Dear colleague,

If the expansion difference between your glass and silicon is linear in temperature and crosses zero at $T_x$, the thermal mismatch at the service temperature $T_0$ vanishes for bonding at $T_b=2T_x-T_0$. With your crossing at $120\,^\circ$C and service at $-40\,^\circ$C, that means bonding at $280\,^\circ$C. The assumption I want to examine is the linearity. Below I show where it enters, derive the first correction when it is dropped, and work out the size of that correction for your two temperatures.

Let $\Delta\alpha=\alpha_{\mathrm{Si}}-\alpha_{\mathrm{glass}}$ be the difference of the linear expansion coefficients, taken to depend on temperature alone. I assume that the bond locks at $T_b$ without mismatch, that nothing relaxes afterwards, that the temperature is uniform, and that the strains are small. On cooling to $T_0$, the free contraction of silicon then exceeds that of the glass by the mismatch strain
\begin{equation}
\varepsilon=\int_{T_0}^{T_b}\Delta\alpha(T)\,dT .
\label{eq:strain}
\end{equation}
It is convenient to measure temperature from the crossing. I write $\theta=T-T_x$, $u=T_b-T_x$ and $d=T_x-T_0>0$, so that the integral runs from $-d$ to $u$. In your case $d=160$ K.

\textbf{Where linearity enters.} Put $\Delta\alpha=s\theta$ with a slope $s\neq0$. Equation (\ref{eq:strain}) becomes
\begin{equation}
\varepsilon=\frac{s}{2}\left(u^2-d^2\right).
\label{eq:linear}
\end{equation}
It vanishes for $u=-d$, which is bonding at the service temperature itself, and for $u=d$, which is $T_b=2T_x-T_0$. Bonding at the crossing, $u=0$, leaves $-sd^2/2$. What has to vanish is the area under $\Delta\alpha$, not its value at the moment of bonding.

The root $u=d$ rests on a cancellation: the area between $T_x$ and $T_b$ balances the area between $T_0$ and $T_x$. Any $\Delta\alpha$ that is odd about $T_x$ gives the same balance. Adding a cubic term $r\theta^3$ to the straight line therefore leaves the mismatch at $u=d$ equal to zero. The first term of a power series that can disturb the balance is the quadratic one.

\textbf{The first correction.} Now let
\begin{equation}
\Delta\alpha=s\left(\theta+\kappa\theta^2\right),
\label{eq:quadratic}
\end{equation}
where $\kappa$, with unit 1/K, measures the curvature relative to the slope at the crossing. Integration gives
\begin{equation}
\varepsilon=s\left[\frac{u^2-d^2}{2}+\frac{\kappa\,(u^3+d^3)}{3}\right].
\label{eq:cubic}
\end{equation}
Both terms contain the factor $u+d$, which belongs to the trivial root. Dividing by $s(u+d)$ and writing $u=d+\delta$ leaves the condition for zero mismatch
\begin{equation}
\delta=-\frac{2\kappa}{3}\left(d^2+d\,\delta+\delta^2\right).
\label{eq:delta}
\end{equation}
For small $\kappa d$ the solution that starts from $\delta=0$ follows by iteration:
\begin{equation}
T_b=2T_x-T_0-\frac{2}{3}\,\kappa\,(T_x-T_0)^2+\frac{4}{9}\,\kappa^2(T_x-T_0)^3+O(\kappa^3).
\label{eq:result}
\end{equation}
The term linear in $\kappa$ is the first correction. The slope $s$ has dropped out of it, and it grows with the square of the distance between crossing and service temperature. Its sign has a direct reading. For $\kappa<0$ the curve rises less above the crossing than it falls below it, so the upper area needs a wider interval and the bond must be made hotter.

The truncation can be checked, because (\ref{eq:delta}) is a quadratic equation. With $\eta=\kappa d$ and $w=d/u$ it reads
\begin{equation}
(3-2\eta)(w^2-w)=2\eta .
\end{equation}
The root that tends to $w=1$ as $\eta\to0$ gives
\begin{equation}
T_b=T_x+\frac{2d}{1+\sqrt{(3+6\eta)/(3-2\eta)}},\qquad -\frac12\le\eta<\frac32 .
\label{eq:closed}
\end{equation}

\textbf{The size in your case.} The two temperatures you gave fix $d$ but not $\kappa$, so I use a model glass with an assumed curvature $\kappa=-0.001$ K$^{-1}$, for which $\eta=-0.160$. The first correction is then $17.1$ K, upwards, and (\ref{eq:closed}) gives $19.4$ K. The table adds two further assumed curvatures, one half as large and one twice as large.

\begin{center}
\begin{tabular}{cccc}
\hline
$\kappa$ (K$^{-1}$) & first correction (K) & full shift from (\ref{eq:closed}) (K) & $T_b$ from (\ref{eq:closed}) ($^\circ$C)\\
\hline
$-0.0005$ & $8.5$ & $9.0$ & $289.0$\\
$-0.001$ & $17.1$ & $19.4$ & $299.4$\\
$-0.002$ & $34.1$ & $47.2$ & $327.2$\\
\hline
\end{tabular}
\end{center}

In all three rows the first correction falls short of the full shift. This agrees with the positive second-order term in (\ref{eq:result}).

The strain tells you what is at stake if you ignore the curvature. At $u=d$, equation (\ref{eq:cubic}) reduces to
\begin{equation}
\varepsilon_{\mathrm{lin}}=\frac{2}{3}\,s\,\kappa\,d^3 .
\label{eq:residual}
\end{equation}
Here the slope does matter. I assume $s=0.005$ ppm K$^{-2}$, where 1 ppm is one part in a million, and keep $\kappa=-0.001$ K$^{-1}$. The mismatch at $T_0$ for three choices of bonding temperature is then:
\begin{itemize}
\item bonding at $T_x$: $-70.8$ ppm;
\item bonding at $2T_x-T_0$: $-13.7$ ppm;
\item bonding at $2T_x-T_0$ plus the first correction: $-1.70$ ppm.
\end{itemize}
In this model the linear rule improves on bonding at the crossing even though its premise is violated, and the first correction improves on the linear rule.

The upper zero of the mismatch moves from the linear rule's $280\,^\circ$C to hotter bonding as $\kappa$ becomes more negative, while the trivial zero at $T_b=T_0$ stays in place. The curves show $\varepsilon$ from (\ref{eq:cubic}) against $T_b$ for $\kappa=0$, $-0.001$ and $-0.002$ K$^{-1}$, with your two temperatures and the slope $s=0.005$ ppm K$^{-2}$ held fixed.

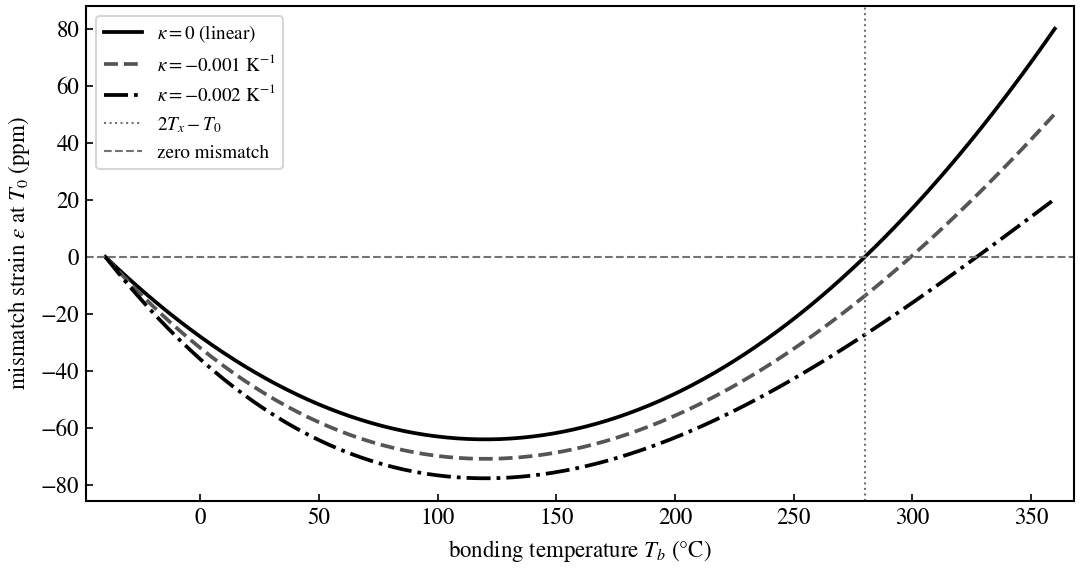

\textbf{What to measure.} You can replace my assumed $\kappa$ by two readings of the expansion difference, placed symmetrically about the crossing:
\begin{equation}
A=\Delta\alpha(2T_x-T_0),\qquad B=\Delta\alpha(T_0).
\end{equation}
For the quadratic form (\ref{eq:quadratic}), $A+B=2s\kappa d^2$ and $A-B=2sd$. The first correction is therefore
\begin{equation}
\delta_1=-\frac{2}{3}\,(T_x-T_0)\,\frac{A+B}{A-B}.
\label{eq:measure}
\end{equation}
If linearity holds, the readings are equal and opposite, and $\delta_1$ vanishes. Suppose you can accept a shift of $5$ K, a tolerance I assume for illustration. For a positive slope and an upward shift, (\ref{eq:measure}) then allows $|B|$ to exceed $A$ by $9.8$ percent. If the imbalance is larger, use the corrected bonding temperature. Since the correction needs the ratio of the readings alone, a common scale error in $A$ and $B$ cancels, whereas a common offset does not.